The logarithmic grid and the Numerov scheme

1. Premises

Atomic units are used: lengths in bohr, energies in hartree. The atom is nonrelativistic and has a point nucleus of charge Z. Each orbital is the product of P(r)/r, a spherical harmonic of degree l and a spin function. The radial Hartree-Fock equation is

−½ d²P/dr² + [l(l+1)/(2r²) + V(r) − ε]P = X(r),   V = −Z/r + U(r),   (1)

with P(0) = 0 and ∫P² dr = 1. U is the direct potential of the electrons. X collects the exchange terms and the terms with off-diagonal Lagrange multipliers. Within one step of the self-consistent iteration U and X are known functions.

Assume:

(a) U and X/r^(l+1) are smooth functions of r for r ≥ 0, the origin included.
(b) V → 0 as r → ∞, and the orbital is bound: ε = −κ²/2 with κ > 0, and P decays exponentially.
(c) Rounding errors are left out.

The coefficients of (1) diverge at r = 0, and the equation contains two lengths, 1/Z at the nucleus and 1/κ in the tail. The aim is a form with regular coefficients, a grid that covers both lengths, and a difference formula of known error.

2. Change of variables

Put

x = ln(Zr),   r = e^x/Z,   d/dr = (1/r) d/dx.

The half-line 0 < r < ∞ becomes the whole x axis. From here on a prime means d/dx.

Write P = r^p u(x), with p still free. The product rule gives

dP/dr = r^(p−1) (u′ + pu),
d²P/dr² = r^(p−2) [u″ + (2p − 1)u′ + p(p − 1)u].

The first derivative drops out for p = ½. Hence

u = r^(−1/2) P,   d²P/dr² = r^(−3/2) (u″ − u/4).

Insert this in (1) and multiply by −2r^(3/2):

u″ − u/4 − [l(l+1) + 2r²(V − ε)]u = −2r^(3/2) X.

Since l(l+1) + ¼ = (l + ½)², the result is

u″ = Fu + S,   (2)

F = ν² + 2r²(V − ε),   ν = l + ½,   S = −2r^(3/2) X.

With dr = r dx the normalisation becomes

∫ r²u² dx = 1.   (3)

In terms of x,

F = ν² − 2e^x + 2e^(2x) (U − ε)/Z².

The centrifugal term has become a constant and the nuclear attraction has become −2e^x, which contains no Z. By (a), F and S are smooth at every finite x, and F → ν², S → 0 as x → −∞. So (2) has neither a first derivative nor a divergent coefficient at the nucleus, and its solutions are smooth on every finite interval.

Near the nucleus the homogeneous equation tends to u″ = ν²u, with solutions r^ν and r^(−ν). The second gives P ∝ r^(−l), which violates P(0) = 0. Try u = A r^ν (1 + γr + …). By (a) the source is O(r^(ν+2)), so it does not enter at order r^(ν+1). That order gives (ν + 1)²γ = ν²γ − 2Z, so γ = −2Z/(2ν + 1) and

u = A r^ν [1 − Zr/(l+1) + O(r²)].   (4)

Here A is the limit of P/r^(l+1) at r = 0.

3. The grid

Take an interval from x_a to x_b, of length L, and divide it into N equal steps h = L/N:

xᵢ = x_a + ih,   rᵢ = r_a e^(ih),   i = 0, …, N,

where r_a and r_b are the radii at the two ends. The radial spacing is rᵢ₊₁ − rᵢ = rᵢ(e^h − 1), proportional to r. The number of steps, N = ln(r_b/r_a)/h, grows as the logarithm of the ratio of the radii. A subscript i on a function denotes its value at xᵢ. All orders in h below refer to h → 0 on a fixed interval.

4. The Numerov formula

Define the second difference δ²uᵢ = uᵢ₊₁ − 2uᵢ + uᵢ₋₁. Add the Taylor series of u(xᵢ + h) and u(xᵢ − h). The odd orders cancel:

δ²uᵢ = h²uᵢ″ + (h⁴/12)uᵢ⁽⁴⁾ + (h⁶/360)uᵢ⁽⁶⁾ + O(h⁸).

The same expansion applied to u″ gives

δ²uᵢ″ = h²uᵢ⁽⁴⁾ + (h⁴/12)uᵢ⁽⁶⁾ + O(h⁶).

Multiply the second line by h²/12 and subtract it from the first. The fourth derivative cancels, and the sixth is left with the coefficient 1/360 − 1/144 = −1/240:

δ²uᵢ = h²(1 + δ²/12)uᵢ″ + τᵢ,   (5)

τᵢ = −(h⁶/240)uᵢ⁽⁶⁾ + O(h⁸).   (6)

τᵢ is the local error: the amount by which the true solution fails to satisfy the difference formula.

Now use (2) to replace u″ by Fu + S at the three points. This is where the absence of u′ is needed: the right side then contains values of u and no derivatives. Drop τᵢ, call the resulting grid function yᵢ, and put Tᵢ = h²Fᵢ/12:

(1 − Tᵢ₊₁)yᵢ₊₁ − (2 + 10Tᵢ)yᵢ + (1 − Tᵢ₋₁)yᵢ₋₁ = (h²/12)(Sᵢ₊₁ + 10Sᵢ + Sᵢ₋₁).   (7)

This is the Numerov scheme. If Tᵢ < 1 throughout, two neighbouring values fix all the others, outward or inward, in a number of operations proportional to N. For the outward direction the series (4), carried as far as the required accuracy demands, supplies y₀ and y₁ for a given A.

5. Global error

Let ε be fixed and let eᵢ = uᵢ − yᵢ. Subtract the scheme from (5). The source cancels:

δ²eᵢ = h²(1 + δ²/12)(Fᵢeᵢ) + τᵢ.

Move the term with δ²/12 to the left and put zᵢ = (1 − Tᵢ)eᵢ and Gᵢ = Fᵢ/(1 − Tᵢ):

δ²zᵢ = h²Gᵢzᵢ + τᵢ.

Take h so small that |Tᵢ| ≤ ½. Then |eᵢ| ≤ 2|zᵢ| and |Gᵢ| ≤ M, where M = 2 max|F|. By (6), |τᵢ| ≤ Ch⁶ with C independent of h.

One summation gives the first differences of z, and a second gives z itself:

zᵢ = z₀ + i(z₁ − z₀) + Σⱼ (i − j)(h²Gⱼzⱼ + τⱼ),

with j running from 1 to i − 1. An error committed at step j thus enters with the weight i − j. Each weight is at most L/h, and their sum is i(i − 1)/2 ≤ L²/(2h²). Therefore

|zᵢ| ≤ Q + hLM Σⱼ |zⱼ|,
Q = |z₀| + (L/h)|z₁ − z₀| + CL²h⁴/2.

Induction on i, with the sum of a geometric series, gives |zᵢ| ≤ Q(1 + hLM)^(i−1) for i ≥ 1. Since 1 + hLM ≤ exp(hLM) and ih ≤ L,

|eᵢ| ≤ 2Q exp(ML²).   (8)

If the two starting values have errors O(h⁵), then Q = O(h⁴), and the global error is O(h⁴). Two powers of h are lost from (6) because the recurrence sums the local errors twice. Errors O(h⁴) in the tabulated F and S enter (7) multiplied by h², add O(h⁶) to τᵢ, and leave the order unchanged.

The order 4 is attained. Take F = −ω² constant and S = 0. Then yᵢ = sin(iθ), with i the grid index, solves (7) if

ω²h² = (2 − 2cos θ)/[1 − (2 − 2cos θ)/12] = θ² − θ⁶/240 + O(θ⁸).

Inversion gives θ = ωh + (ωh)⁵/480 + O(h⁷). After L/h steps the phase exceeds the true phase ωL by ω⁵Lh⁴/480, to leading order.

6. Cutting off the interval

For the eigenvalue problem take X = 0, so that the potential is local. Require the solution to vanish at x_a and x_b. These walls shift the eigenvalue by an amount that is independent of h and has to be separated from the error of the scheme.

Let u and ε belong to the free orbital, v and ε_w to the orbital between the walls, both normalised as in (3). From (2),

vu″ − uv″ = 2r²(ε_w − ε)uv.

The left side is the derivative of vu′ − uv′. Integrate, using v = 0 at both ends:

u(x_a)v′(x_a) − u(x_b)v′(x_b) = 2(ε_w − ε) ∫ r²uv dx.

Work to leading order for small r_a and large r_b. The integral then equals 1. Near each wall v is u plus the multiple of the second solution that makes it vanish there.

At the inner wall v = A(r^ν − r_a^(2ν) r^(−ν)), so v′(x_a) = 2νA r_a^ν.

At the outer wall F → κ²r² by (b), and the decaying and growing solutions have logarithmic derivatives −κr and +κr. So v′(x_b) = −2κr_b u(x_b).

With r u² = P² this gives

ε_w − ε = νA² r_a^(2ν) + κP(r_b)²   (9)

to leading order. Both walls raise the level. For an s orbital the first term is A²r_a/2.

7. Eigenvalue error

Matrix form. Collect the N − 1 interior values in a vector y. Let D be the tridiagonal matrix with −2 on the diagonal and 1 beside it, I the unit matrix, and

B = I + D/12,   q = diag(ν² + 2rᵢ²Vᵢ),   W = diag(2rᵢ²).

Both y and Fy vanish at the walls, so (7) reads Dy = h²B(q − ε_h W)y, where ε_h is the grid eigenvalue.

The eigenvalues of D are −4 sin²(mπ/(2N)), m = 1, …, N − 1. Those of B therefore lie between 2/3 and 1. So B has an inverse, of norm below 3/2, and

Hy = ε_h Wy,   H = −B⁻¹D/h² + q.   (10)

B and D are symmetric and commute, so H is symmetric. W is positive definite. Hence the eigenvalues εₘ of (10) are real, and the eigenvectors yₘ can be chosen orthonormal in the scalar product h fᵀWg of two vectors f and g.

Order of the error. The grid values of v satisfy (5), that is, Dv = h²B(q − ε_w W)v + τ, with τ formed from v. Multiply by B⁻¹/h² and rearrange:

(H − ε_w W)v = ρ,   ρ = −B⁻¹τ/h².   (11)

By (6) and the bound on B⁻¹, hρᵀρ = O(h⁸). Expand v = Σ αₘyₘ. Then ρ = W Σ αₘ(εₘ − ε_w)yₘ, and

Σ αₘ²(εₘ − ε_w)² = hρᵀW⁻¹ρ = O(h⁸),   (12)

because the entries of W are at least 2r_a². By (3), Σ αₘ² = h vᵀWv tends to 2. So the eigenvalue ε_h nearest to ε_w obeys

ε_h − ε_w = O(h⁴).

The argument extends to an exchange source that vanishes at the walls and is represented by a symmetric matrix K, with Sᵢ = (Kv)ᵢ + O(h⁴). The symmetric matrix H + K replaces H, the residual ρ stays O(h⁴), and the same order follows.

Leading coefficient. Return to X = 0, and assume that the other grid eigenvalues stay a fixed distance from ε_w as h → 0. Then (12) shows that the components of v along their eigenvectors are together O(h⁴) in norm. With suitable scaling the eigenvector of ε_h is y = v + O(h⁴).

Multiply (11) by yᵀ and use the symmetry of H:

(ε_h − ε_w) yᵀWv = −yᵀB⁻¹τ/h².

Three replacements follow, each changing the eigenvalue by O(h⁶) or less.

First, replace y by v.

Second, replace B⁻¹ by I. This is allowed because B⁻¹ = I − B⁻¹D/12 and Dv = O(h²).

Third, insert (6) and replace h times each sum by the integral. The summands vanish at the walls, so these are trapezoidal sums, with error O(h²).

The factor on the left becomes 2∫r²v² dx = 2, and

ε_h − ε_w = (h⁴/480) ∫ v v⁽⁶⁾ dx + O(h⁶).

Integrate by parts three times:

∫ v v⁽⁶⁾ dx = [v v⁽⁵⁾ − v′v⁽⁴⁾ + v″v‴] − ∫ (v‴)² dx,

where the bracket is the value at x_b minus the value at x_a. At a wall v = 0, so v″ = Fv = 0 and v⁽⁴⁾ = (Fv)″ = 2F′v′. The bracket reduces to −2[F′(v′)²]. It is O(r_a^(2ν+1)) at the inner wall and exponentially small at the outer wall. As the walls recede it vanishes, and the remaining integral tends to that of the free orbital. To leading order,

ε_h − ε_w = −Jh⁴/480,   J = ∫ (u‴)² dx,   (13)

with J taken over the whole x axis. J is positive. For a local potential, distant walls and small h, the Numerov eigenvalue therefore approaches its limit from below and is no variational upper bound.

The h⁴ term cancels between two grids with the same walls and steps h and h/2:

ε_R = (16ε_(h/2) − ε_h)/15 = ε_w + O(h⁶).   (14)

This is Richardson extrapolation.

8. Illustration: the 4s orbital of potassium in a model potential

Take Z = 19 and l = 0. Replace the nuclear, direct and exchange terms together by a local potential of the Hulthén form,

V = −Zλ/(e^(λr) − 1),   X = 0,

with an assumed screening constant λ = 2.1 per bohr. Near the nucleus V = −Z/r + Zλ/2 + O(r), and far away V → 0, so (a) and (b) hold for its bound states. All numbers below belong to this model and are not properties of the real atom.

Reference solution. Put s = e^(−λr), β = κ/λ and g = 2Z/λ, and try P = s^β Σ cₖsᵏ with k = 0, 1, …. Equation (1) becomes

(1 − s) Σ k(k + 2β)cₖsᵏ = −gs Σ cₖsᵏ.

Equal powers of s give

cₖ = cₖ₋₁ [(k − 1)(k − 1 + 2β) − g]/[k(k + 2β)].

The series ends at k = n if g = n(n + 2β), that is, if

κ = Z/n − nλ/2.

Setting s = 1 in the equation for the finite series gives Σ cₖ = 0, so P(0) = 0.

For n = 4, κ = 0.550 per bohr and ε = -0.1512500 hartree. The polynomial has degree 4. One zero is at r = 0, and the other three lie at r = 0.100, 0.369 and 0.958 bohr. With three nodes this is the 4s orbital. After normalisation, differentiation and quadrature give A² = 93.53 and J = 274.6 in atomic units.

Walls. Choose x_a = −10 and x_b = 5.5, so that r_a = 2.39 × 10⁻⁶ bohr and r_b = 12.9 bohr. By (9) the inner wall raises the level by 1.12 × 10⁻⁴ hartree and the outer wall by 2.6 × 10⁻⁶ hartree. Thus, to leading order, ε_w = -0.1511356 hartree.

Grids. The table lists the fourth eigenvalue of (10), its error, the prediction (13), and the ratio of error to prediction. Energies are in hartree.

N     h       ε_h          ε_h − ε_w       −Jh⁴/480        ratio
62    0.250   -0.1534580   −0.00232   −0.00223   1.039
78   0.199   -0.1520481   −9.12 × 10⁻⁴   −8.92 × 10⁻⁴   1.023
96   0.161   -0.1515300   −3.94 × 10⁻⁴   −3.89 × 10⁻⁴   1.015
124   0.125   -0.1512765   −1.41 × 10⁻⁴   −1.40 × 10⁻⁴   1.009

All four eigenvalues lie below ε_w, as (13) predicts. From the first row to the last the step is halved and the error falls by a factor of 16.5, against 16 for a pure h⁴ law. The ratio in the last column falls toward 1. An O(h⁶) remainder makes it linear in h² to leading order, and extrapolation of the last two rows in h² gives 1.001 at h = 0.

The errors ε_w − ε_h of the four grids are compared with the prediction Jh⁴/480 on logarithmic axes, with the walls held at x_a = −10 and x_b = 5.5. The points lie close to the predicted line of slope 4. On the finest grid the error has come down nearly to the horizontal line, the wall shift of 1.14 × 10⁻⁴ hartree given by (9), which no reduction of h removes.

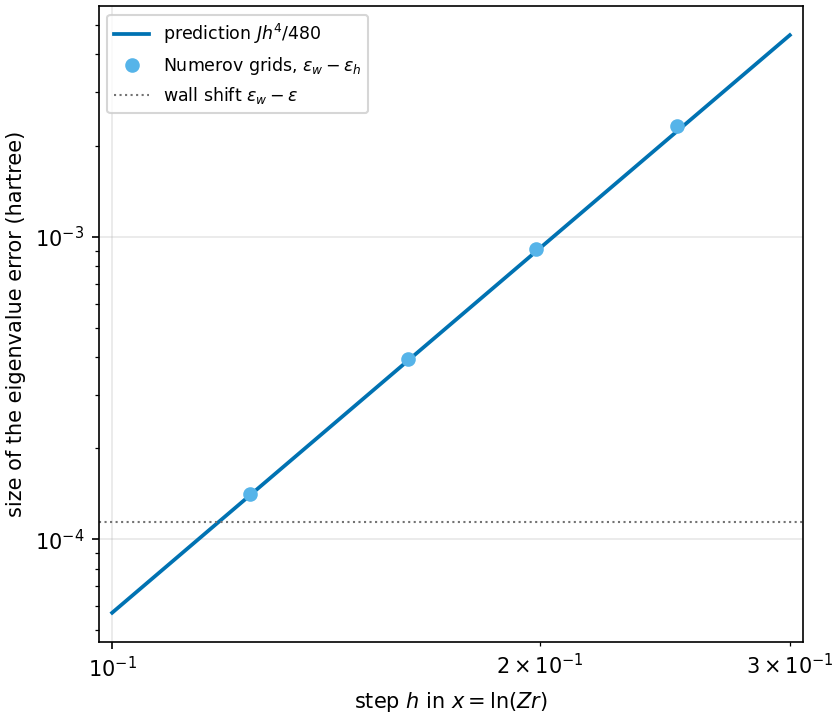

On the finest grid the radial spacing at the innermost node is 0.013 bohr. A grid uniform in r with that spacing would need 970 steps between the same walls, against 124 here.

Finally, (14) applied to the first and last rows gives ε_R = -0.1511311 hartree. This differs from ε_w by 4.5 × 10⁻⁶ hartree, less than a tenth of the error on the finest grid.